# Sulfur vacancies in an H₂/H₂S mixture: a two-site model

## Premises

Take two sulfur sites of a model MoS₂ layer, one on the basal plane ($j=b$) and one at the edge ($j=e$). Each is filled or vacant, binds no hydrogen, and is in equilibrium at temperature $T$ with an ideal-gas reservoir:

$$\mathrm{S(site)+H_2\rightleftharpoons vacancy+H_2S}.$$

The sites are independent: emptying one leaves the cost of emptying the other unchanged. Their free energies are taken as independent of pressure.

## Cost of one vacancy

Each gas has chemical potential $\mu_i=\mu_i^\circ(T)+k_BT\ln(p_i/p^\circ)$, with partial pressure $p_i$ and standard pressure $p^\circ$. Let $\Delta h_j$ (the removal energy) and $\Delta s$ be the standard enthalpy and entropy of the forward reaction per site, with $\Delta s$ common to both sites. Making a vacancy consumes one molecule and releases one, so $p^\circ$ cancels and the free-energy cost is

$$\Delta g_j=\Delta h_j-T\Delta s-k_BT\ln r,\qquad r=\frac{p_{\mathrm{H_2}}}{p_{\mathrm{H_2S}}}.$$

Its Boltzmann factor is $K_jr$, where

$$K_j=\exp\left(\frac{\Delta s}{k_B}-\frac{\Delta h_j}{k_BT}\right).$$

## Four states

The pair can have no vacancy, a basal vacancy, an edge vacancy, or both. The weights add to

$$Z=1+K_br+K_er+K_bK_er^2=(1+K_br)(1+K_er).$$

The edge site is empty in the last two states, whose weights sum to $K_er(1+K_br)$. Dividing by $Z$, and treating the basal site likewise, gives the vacancy fractions

$$\boxed{x_j=\frac{K_jr}{1+K_jr}}$$

Scaling both partial pressures together leaves $r$ unchanged, so **at fixed temperature and gas ratio, total pressure drops out**.

## Numbers

Assume $\Delta h_b$ = 2.0 eV, a smaller $\Delta h_e$ = 1.0 eV, and $\Delta s/k_B$ = 5; the results below belong to this model. At 1000 K, $K_b$ = 1.24 × 10⁻⁸ and $K_e$ = 0.00135.

Give the layer two sulfur sites per hexagonal cell of side $a$ = 3.16 Å (compiled bulk MoS₂ value at 300 K, arXiv:1605.07067). The basal site density is then $n_S=4/(\sqrt3a^2)$ = 2.31 × 10¹⁵ cm⁻².

| $r$ | $x_e$ | $x_b$ | Basal vacancies $n_Sx_b$ (cm⁻²) |
|---|---|---|---|
| 1 | 0.00135 | 1.24 × 10⁻⁸ | 2.86 × 10⁷ |
| 100 | 0.119 | 1.24 × 10⁻⁶ | 2.86 × 10⁹ |
| 10000 | 0.931 | 1.24 × 10⁻⁴ | 2.86 × 10¹¹ |

For an undiluted mixture with $r$ = 100, summing the four states gives $x_e$ = 0.119 at 100 Pa and 0.119 at 10000 Pa.

Inverting the boxed result gives $r=x_j/[K_j(1-x_j)]$, which sets a process window. An edge vacancy fraction of at least 0.5 requires $r\ge$ 738. Keeping the basal fraction at or below 0.0001 requires $r\le$ 8090.

The vacancy fractions $x_e$ and $x_b$ are plotted against $r$ at $T$ = 1000 K on logarithmic axes. Both rise in proportion to $r$ at first, but the edge fraction saturates near one while the basal fraction is still small and growing. The vertical lines bound the process window, from $r$ = 738, where $x_e$ reaches 0.5, to $r$ = 8090, where $x_b$ reaches 0.0001.

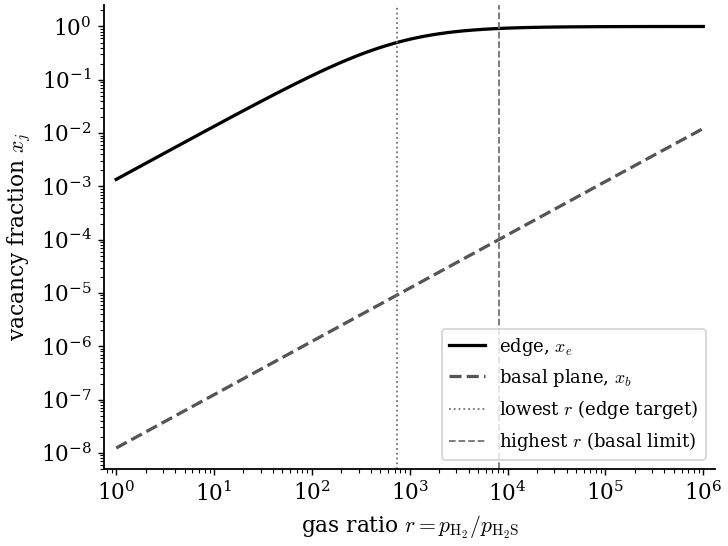

## Comparison with the general statement

For any number of independent sites, $Z=\prod_j(1+K_jr)$. All other factors cancel from the vacancy probability of a given site, so each class of equivalent sites obeys $x=Kr/(1+Kr)$, as in the two-site model.

An average over unequal sites behaves differently. Writing $\bar x=(x_b+x_e)/2$ in the same form requires

$$K_{\mathrm{app}}=\frac{\bar x}{r(1-\bar x)}=\frac{K_b+K_e+2K_bK_er}{2+(K_b+K_e)r}.$$

As $r$ rises from zero to infinity, $K_{\mathrm{app}}$ falls from the arithmetic mean of $K_b$ and $K_e$ to their harmonic mean. The average remains independent of total pressure, but edge and basal sites each need their own equilibrium constant.